## Classical spins in the ground-state constraint: the zero-point correction

### The classical result

Take $N$ spins on a lattice with periodic boundaries, coupled by

$$H = J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j ,\qquad J>0 ,$$

where each bond is counted once and spins are measured in units of $\hbar$. Let the bonds group into units of $q$ mutually coupled sites, with every bond in one unit and every site in $b$ units. With $\mathbf L_u=\sum_{i\in u}\mathbf S_i$, completing the square gives

$$H=\frac J2\sum_u\Big(\mathbf L_u^2-\sum_{i\in u}\mathbf S_i^2\Big).$$

For classical vectors of length $S$ the second sum is the constant $qS^2$ per unit. There are $bN/q$ units, so

$$\frac{E}{N}\ge-\frac b2\,JS^2 ,$$

with equality when $\mathbf L_u=0$ on every unit. Such states exist if the sites divide into $q$ sublattices, one site of each per unit: give the sublattices $q$ directions that add to zero. The kagome lattice ($q=3$, $b=2$) and the pyrochlore lattice ($q=4$, $b=2$) then have $E/N=-JS^2$. The triangular lattice, divided into its upward triangles ($q=3$, $b=3$), has $E/N=-\tfrac32JS^2$.

### Where the assumption enters

The identity for $H$ also holds for spin operators. The classical assumption enters in the two steps after it.

1. The square of a spin was set to $S^2$. For an operator it is $S(S+1)$.
2. $\mathbf L_u$ was set to zero. Three half-odd-integer spins have a half-odd-integer total spin, so $\mathbf L_u^2\ge\tfrac12\cdot\tfrac32=\tfrac34$ on a triangle.

The first change lowers the energy and the second raises it. On the kagome lattice, with $2N/3$ triangles, the operator identity reads

$$\frac{E}{N}=-JS(S+1)+\frac J3\,\overline{\langle\mathbf L^2\rangle},\tag{1}$$

where the bar is the average over triangles. For half-odd-integer $S$ this gives a lower bound on the ground-state energy. An upper bound comes from a product of spin coherent states that point along a classical ground state. In it $\langle\mathbf S_i\cdot\mathbf S_j\rangle=-S^2/2$ on each of the $2N$ bonds. Hence

$$-J\left[S(S+1)-\tfrac14\right]\le\frac{E_0}{N}\le-JS^2 .\tag{2}$$

The quantum correction is therefore zero or negative, and its size is at most $J(S-\tfrac14)$ per site.

### The first correction

Expand about a coplanar classical ground state, in which the three spins of every triangle lie at 120° to one another in a common plane. Let $\hat{\mathbf z}_i$ be the classical direction at site $i$, $\hat{\mathbf n}$ the normal of the plane, and $\hat{\mathbf x}_i=\hat{\mathbf n}\times\hat{\mathbf z}_i$. To leading order in large $S$, the transverse spin components are

$$\mathbf S_i\cdot\hat{\mathbf x}_i=\sqrt S\,x_i,\qquad \mathbf S_i\cdot\hat{\mathbf n}=\sqrt S\,p_i,\qquad [x_i,p_j]=i\delta_{ij}.$$

The component along $\hat{\mathbf z}_i$ is $S$ minus a term of order one. Since $\sum_{i\in u}\hat{\mathbf z}_i=0$, the large parts cancel in $\mathbf L_u$, and to order $S$

$$\mathbf L_u^2=S\Big[\Big(\sum_{i\in u}p_i\Big)^2+\Big|\sum_{i\in u}x_i\hat{\mathbf x}_i\Big|^2\Big].$$

Within a triangle $\hat{\mathbf x}_i\cdot\hat{\mathbf x}_j=-\tfrac12$ for $i\ne j$, so the last term is

$$\Big|\sum_{i\in u}x_i\hat{\mathbf x}_i\Big|^2=\frac32\sum_{i\in u}x_i^2-\frac12\Big(\sum_{i\in u}x_i\Big)^2 .$$

Define the incidence matrix $B$ by $B_{ui}=1$ if site $i$ belongs to triangle $u$ and $0$ otherwise, and let $M=B^{T}B$. Summing over triangles, with each site counted twice, gives

$$H\simeq-JS(S+1)N+\frac{JS}{2}\left[p^{T}Mp+x^{T}\left(3-\tfrac12M\right)x\right].\tag{3}$$

Both quadratic forms are diagonal in the eigenvectors of $M$. An eigenvalue $\mu$ gives an oscillator with

$$\hbar\omega=JS\sqrt{\mu\left(3-\tfrac12\mu\right)}$$

and lowest energy $\hbar\omega/2$.

The nonzero eigenvalues of $M$ are those of $BB^{T}$. This matrix has $3$ on its diagonal, and $1$ wherever two triangles share a site. Each upward triangle shares its corners with three downward ones. With $\alpha$ and $\beta$ the phases of a Bloch wave along two primitive lattice vectors, the eigenvalues are

$$\mu=3\pm g,\qquad g=\left|1+e^{i\alpha}+e^{i\beta}\right| .$$

The other $N/3$ eigenvalues of $M$ are zero and add no zero-point energy. For $\mu=3\pm g$ both signs give $\mu(3-\mu/2)=(9-g^2)/2$, so the two frequencies coincide: $\hbar\omega=JS\,w$ with

$$w(\alpha,\beta)=\sqrt{2\left[\sin^2\tfrac{\alpha}{2}+\sin^2\tfrac{\beta}{2}+\sin^2\tfrac{\alpha-\beta}{2}\right]} .$$

There are $N/3$ cells, hence $N/3$ pairs of phases with two such modes each. For large $N$ the zero-point energy per site is $JS\bar w/3$, where

$$\bar w=\int_0^{2\pi}\!\!\int_0^{2\pi}\frac{d\alpha\,d\beta}{(2\pi)^2}\,w(\alpha,\beta)=1.676.$$

The energy through order $S$ is then

$$\frac{E_0}{N}=-JS(S+1)+\frac{JS}{3}\bar w=-JS^2\left[1+\frac{1}{S}\left(1-\frac{\bar w}{3}\right)\right].\tag{4}$$

The coefficient of $1/S$ is 0.441. Zero-point motion takes back a fraction $\bar w/3$, which is more than half, of the energy gained by replacing $S^2$ with $S(S+1)$. Equation (3) used no property of the coplanar state beyond the 120° angles, so every coplanar state with $\mathbf L_u=0$ receives the same correction at this order.

Comparing (4) with (1) gives the violation of the classical constraint:

$$\overline{\langle\mathbf L^2\rangle}=S\,\bar w .\tag{5}$$

Relative to $S^2$ it falls as $1/S$, which is how the constraint $\mathbf L_u=0$ returns in the classical limit.

### Size for a jarosite layer

Model the iron spins of jarosite, $\mathrm{KFe_3(OH)_6(SO_4)_2}$, as a single kagome layer with $S=5/2$ and equal nearest-neighbour Heisenberg couplings $J$. The relative correction does not depend on $J$. The energies per iron site are:

| Quantity | $E/(NJ)$ |
|---|---|
| Classical value, also the upper bound in (2) | −6.25 |
| With the first correction, (4) | −7.35 |
| Lower bound in (2) | −8.50 |

The first correction is −1.10 $J$ per site. It deepens the classical energy by 17.7 percent, and the corrected value lies between the two bounds. If $J$ were inferred from the model's ground-state energy through $E_0/N=-JS^2$, then by (4) it would come out too large by this same percentage.

The constraint itself is changed more strongly. From (5), $\overline{\langle\mathbf L^2\rangle}$ is 4.19, so the root-mean-square total spin of a triangle is 0.819 times the classical spin length $S$. The two relative changes are of different order in $S$. The energy contains the square of $\mathbf L_u$, and by (4) its relative shift is $(1-\bar w/3)/S$, of order $1/S$. By (5) the root-mean-square total spin relative to $S$ is $\sqrt{\bar w/S}$, of order $1/\sqrt S$.

$S$, treated as a continuous variable, runs along the horizontal axis of the figure, which shows both relative changes at leading order on logarithmic scales; $J$ drops out of both. The line for the energy falls twice as steeply as the line for the total spin, so with growing $S$ the energy approaches its classical value much sooner than the constraint $\mathbf L_u=0$ is restored.

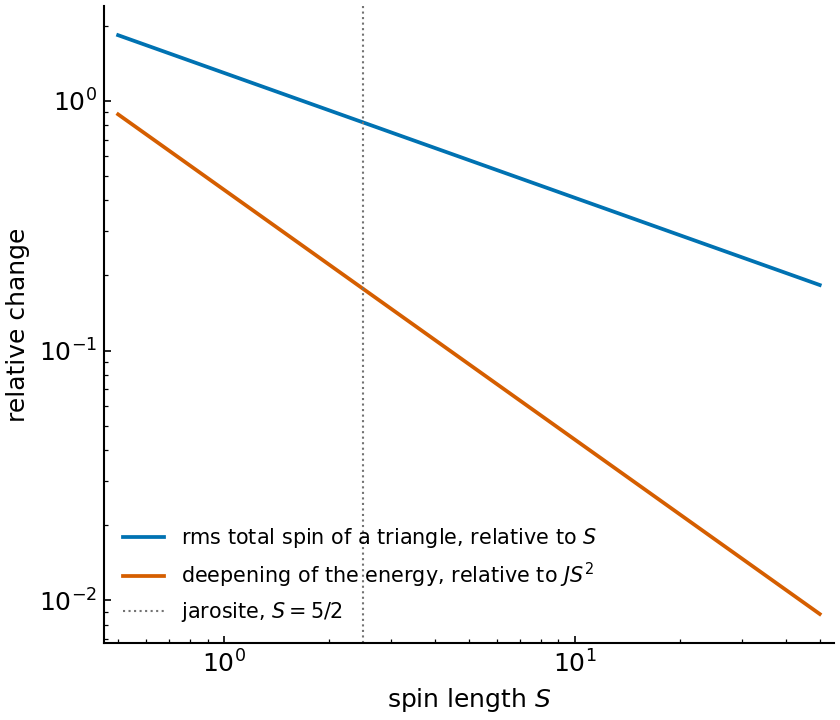

